\paragraph{1. On ``the phonon couples to the exciton''.}
An electron (charge $-e$, mass $m_e$) and a hole (charge $+e$, mass $m_h$) with isotropic masses move in a polar continuum with one longitudinal optical branch of fixed frequency $\omega$. Put $M=m_e+m_h$ and
\begin{equation}
\mathbf R=\frac{m_e\mathbf r_e+m_h\mathbf r_h}{M},\qquad \mathbf r=\mathbf r_e-\mathbf r_h .
\label{eq:coords}
\end{equation}
Let $b_{\mathbf q}$ annihilate a phonon of wavevector $\mathbf q$, and let $V_q$ be the coupling amplitude of the electron. The hole has the opposite charge, so
\begin{equation}
H_{\mathrm{int}}=\sum_{\mathbf q}V_q\left(e^{i\mathbf q\cdot\mathbf r_e}-e^{i\mathbf q\cdot\mathbf r_h}\right)b_{\mathbf q}+\mathrm{h.c.},
\qquad
|V_q|^2=\frac{e^2\hbar\omega\,\kappa}{2\varepsilon_v\Omega q^2},
\label{eq:frohlich}
\end{equation}
with $\kappa=1/\varepsilon_\infty-1/\varepsilon_s$. Here $\varepsilon_v$ is the vacuum permittivity, $\Omega$ the volume, and $\varepsilon_\infty$ and $\varepsilon_s$ are the high-frequency and static dielectric constants.

The exciton states are $\Omega^{-1/2}e^{i\mathbf K\cdot\mathbf R}\phi(r)$ with $\phi(r)=e^{-r/a}/\sqrt{\pi a^3}$. Absorption of a phonon takes $\mathbf K$ to $\mathbf K+\mathbf q$. The integral over $\mathbf R$ enforces this, and what remains is $V_qG(q)$ with
\begin{equation}
G(q)=\langle\phi|\,e^{i\mathbf q\cdot(\mathbf r_e-\mathbf R)}-e^{i\mathbf q\cdot(\mathbf r_h-\mathbf R)}\,|\phi\rangle .
\label{eq:Gdef}
\end{equation}

\paragraph{2. On ``the transform of the 1s density''.}
The angular average of $e^{i\mathbf k\cdot\mathbf r}$ is $\sin(kr)/(kr)$. Hence
\begin{equation}
S(k)=\langle\phi|e^{i\mathbf k\cdot\mathbf r}|\phi\rangle
=\frac{4}{a^3k}\int_0^\infty r\,e^{-2r/a}\sin(kr)\,dr
=\left[1+\left(\frac{ka}{2}\right)^2\right]^{-2}.
\label{eq:S}
\end{equation}
The density $|\phi|^2$ is even in $\mathbf r$, so $S$ does not depend on the sign of $\mathbf k$. The electron and the hole lie on opposite sides of $\mathbf R$, yet both enter through the same function $S$.

\paragraph{3. Wrong attempt: the mass fractions are exchanged.}
This attempt gives each particle its own mass fraction:
\begin{equation}
\mathbf r_e=\mathbf R+\frac{m_e}{M}\mathbf r,\qquad
\mathbf r_h=\mathbf R-\frac{m_h}{M}\mathbf r
\qquad\mbox{(wrong)}.
\label{eq:wrongcoords}
\end{equation}
Inserted in (\ref{eq:Gdef}), this leads to
\begin{equation}
G_{\mathrm w}(q)=\left[1+\left(\frac{qam_e}{2M}\right)^2\right]^{-2}
-\left[1+\left(\frac{qam_h}{2M}\right)^2\right]^{-2}
\qquad\mbox{(wrong)}.
\label{eq:wrongG}
\end{equation}
The expression vanishes at $q=0$, as neutrality demands, and it vanishes for equal masses. Neither check reveals the mistake, because an exchange of the two masses leaves both conditions intact.

\paragraph{4. The symptom: a heavy hole that spreads out.}
Let $m_h\to\infty$ at fixed $m_e$, $a$ and $q$. By (\ref{eq:coords}), $\mathbf R$ then tends to $\mathbf r_h$. The hole sits at the centre and must contribute $-1$, while the electron carries the full 1s cloud and must contribute $S(q)$. The required limit is $S(q)-1$, which is negative for $q>0$. Equation (\ref{eq:wrongG}) gives instead
\begin{equation}
\lim_{m_h\to\infty}G_{\mathrm w}(q)=1-S(q)>0 .
\end{equation}
It places the light electron at the centre and smears the heavy hole around it.

\paragraph{5. The faulty line.}
The fault is in (\ref{eq:wrongcoords}). Its difference $\mathbf r_e-\mathbf r_h$ is still $\mathbf r$, so a check of the relative coordinate passes. The centre of mass fails:
\begin{equation}
\frac{m_e\mathbf r_e+m_h\mathbf r_h}{M}
=\mathbf R+\frac{m_e^2-m_h^2}{M^2}\,\mathbf r
=\mathbf R+\frac{m_e-m_h}{M}\,\mathbf r .
\end{equation}
For unequal masses this contradicts the definition of $\mathbf R$.

\paragraph{6. The mended derivation.}
Solving the two equations (\ref{eq:coords}) for the particle positions gives
\begin{equation}
\mathbf r_e=\mathbf R+\frac{m_h}{M}\mathbf r,\qquad
\mathbf r_h=\mathbf R-\frac{m_e}{M}\mathbf r .
\label{eq:rightcoords}
\end{equation}
Each particle's distance from the centre is $r$ times the mass fraction of its partner. With (\ref{eq:S}), the electron term is $S(qm_h/M)$ and the hole term is $S(qm_e/M)$:
\begin{equation}
G(q)=\left[1+\left(\frac{qam_h}{2M}\right)^2\right]^{-2}
-\left[1+\left(\frac{qam_e}{2M}\right)^2\right]^{-2}.
\label{eq:rightG}
\end{equation}
For $m_h\to\infty$ this tends to $S(q)-1$, as comment 4 requires.

\paragraph{7. On ``it vanishes as $q^2$''.}
Expanding $S(k)=1-k^2a^2/2+\dots$ in both terms gives
\begin{equation}
G(q)\simeq\frac{q^2a^2}{2}\,\frac{m_e^2-m_h^2}{M^2}
=\frac{q^2a^2(m_e-m_h)}{2M}.
\label{eq:smallq}
\end{equation}
One power of $M$ cancels because $m_e^2-m_h^2=(m_e-m_h)M$. The law $q^2$ belongs to the form factor $G$. Since $|V_q|\propto1/q$, the full coupling $V_qG$ vanishes linearly in $q$.

For equal masses the operator in (\ref{eq:Gdef}) becomes $2i\sin(\mathbf q\cdot\mathbf r/2)$. It is odd in $\mathbf r$, so its matrix element vanishes at every $q$ between internal states of equal parity, 1s--1s included.

\paragraph{8. The size of the error: amplitude and rate.}
Comparing (\ref{eq:wrongG}) with (\ref{eq:rightG}) shows $G_{\mathrm w}=-G$. The error in the amplitude is $-2G$, twice the correct value in magnitude. A golden-rule rate for 1s--1s scattering by this coupling alone contains $|V_qG|^2$ and does not change.

For a model of the yellow exciton of Cu$_2$O, take assumed masses $m_e=$ 1.0 and $m_h=$ 0.6 free-electron masses. The compiled dielectric constants of Cu$_2$O are $\varepsilon_s=$ 7.5 (Kavoulakis 1997) and $\varepsilon_\infty=$ 7.11 (He 2017). With the reduced mass $\mu=m_em_h/M$ and static screening of the pair attraction, the hydrogenic radius is
\begin{equation}
a=\frac{4\pi\varepsilon_v\varepsilon_s\hbar^2}{\mu e^2},
\end{equation}
which comes to 1.06~nm. At $q=2/a$ the correct form factor is 0.252, and the wrong one is −0.252.

The plot below shows $G$ and $G_{\mathrm w}$ against $qa$ for the model masses, $m_e=$ 1.0 and $m_h=$ 0.6 free-electron masses. The two curves are mirror images about zero: both start at zero, reach their largest magnitude somewhat beyond $q=2/a$ and then decay, so that only the sign tells them apart.

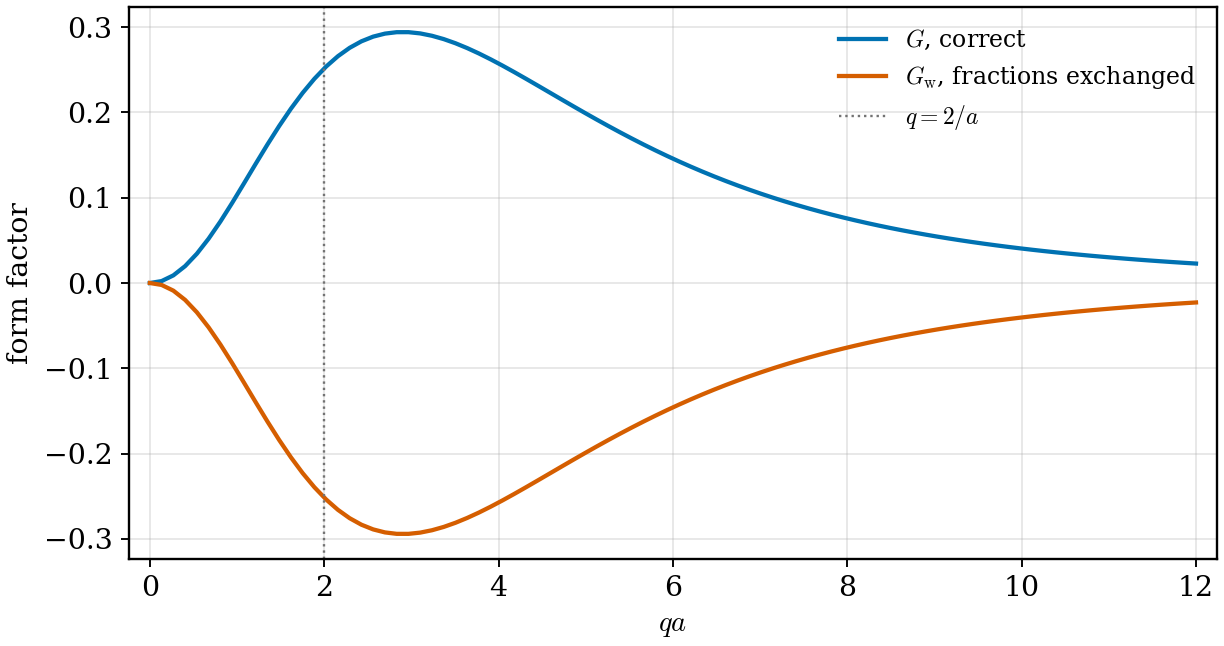

\paragraph{9. The size of the error: an energy linear in $G$.}
The sign shows in the lattice-mediated energy between the exciton and a fixed point charge $+e$. The charge couples to the phonons like a hole at rest. Hold the exciton centre at the position of the charge and keep the internal state 1s. Each mode then has the Hamiltonian
\begin{equation}
\hbar\omega\,b_{\mathbf q}^\dagger b_{\mathbf q}
+\left[V_q(G-1)b_{\mathbf q}+\mathrm{h.c.}\right].
\end{equation}
Completing the square shifts its energy by $-|V_q|^2(G-1)^2/\hbar\omega$. The cross term belongs to both bodies together, and its sum over modes is
\begin{equation}
U=\sum_{\mathbf q}\frac{2|V_q|^2G(q)}{\hbar\omega}
=\frac{e^2\kappa}{2\pi^2\varepsilon_v}\int_0^\infty G(q)\,dq .
\end{equation}
The integral $\int_0^\infty(1+c^2q^2)^{-2}dq=\pi/(4c)$, used with $c=am_h/2M$ and $c=am_e/2M$, gives
\begin{equation}
U=\frac{e^2\kappa}{4\pi\varepsilon_v a}\,M\left(\frac1{m_h}-\frac1{m_e}\right).
\label{eq:U}
\end{equation}
For the model exciton, with the whole of $\kappa$ assigned to the single branch, $U$ is 10.6~meV. The exchanged fractions give −10.6~meV, an error of −21.2~meV. The correct energy is positive: the heavier electron stays closer to the centre, and the lattice polarisation that screens the positive charge repels it. The slip turns this lattice-mediated repulsion into an attraction of equal size.